A model Dirac particle in one dimension is bound where its mass changes sign, at a "kink". On a lattice of spacing $a$, the tangent scheme replaces momentum $p$ by $\frac{2}{a}\tan\frac{pa}{2}$, which raises the first excited level. Panel (b) resolves this shift, to leading order in $a$, by momentum.

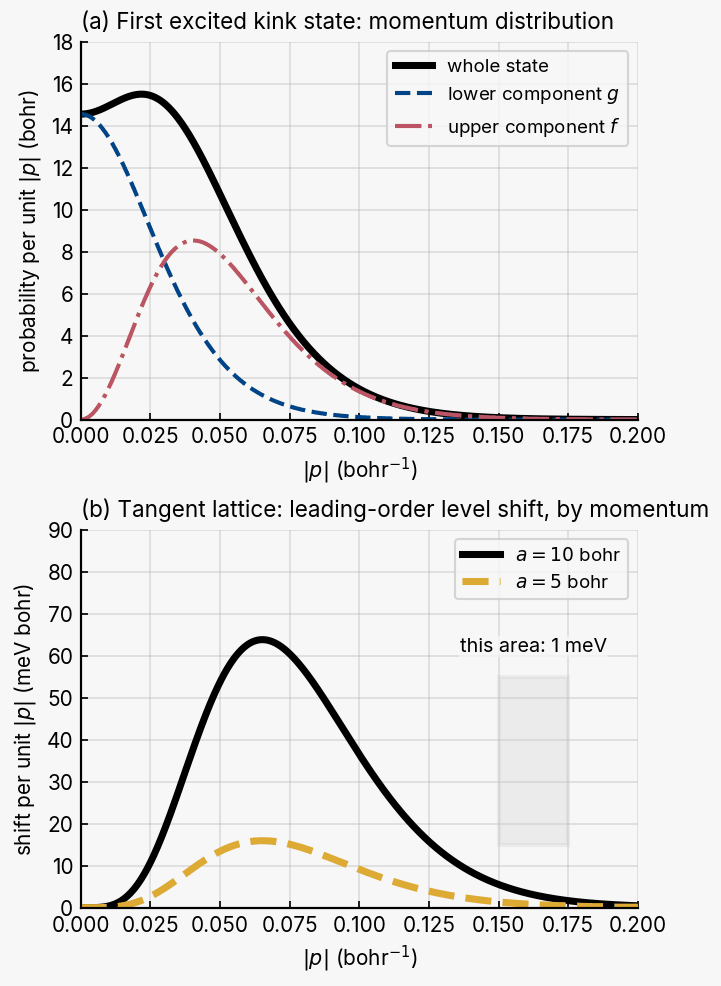

**Using both curves in (b) and the grey rectangle, estimate the total leading-order shift for $a = 2.5$ bohr.**

A. 0.3 meV  
B. 0.6 meV  
C. 1.2 meV  
D. 4 meV

**Answer: A.** The shift is the area under a curve. For the solid curve, peak height times width at half height gives about $64 \times 0.067 \approx 4.3$ meV, a little over four grey rectangles. Comparing the two peaks shows that halving $a$ divides the curve by four, as expected from the leading error $a^2p^3/12$ in the momentum. Two halvings lead from 10 to 2.5 bohr: $4.3/16 \approx 0.3$ meV.

- **B** halves the dashed curve's area, as if the shift were proportional to $a$.
- **C** is the dashed curve's own area, so it belongs to $a = 5$ bohr.
- **D** is the peak height expected at 2.5 bohr, $64/16 = 4$. Its unit is meV bohr; only multiplying by a momentum width makes it an energy.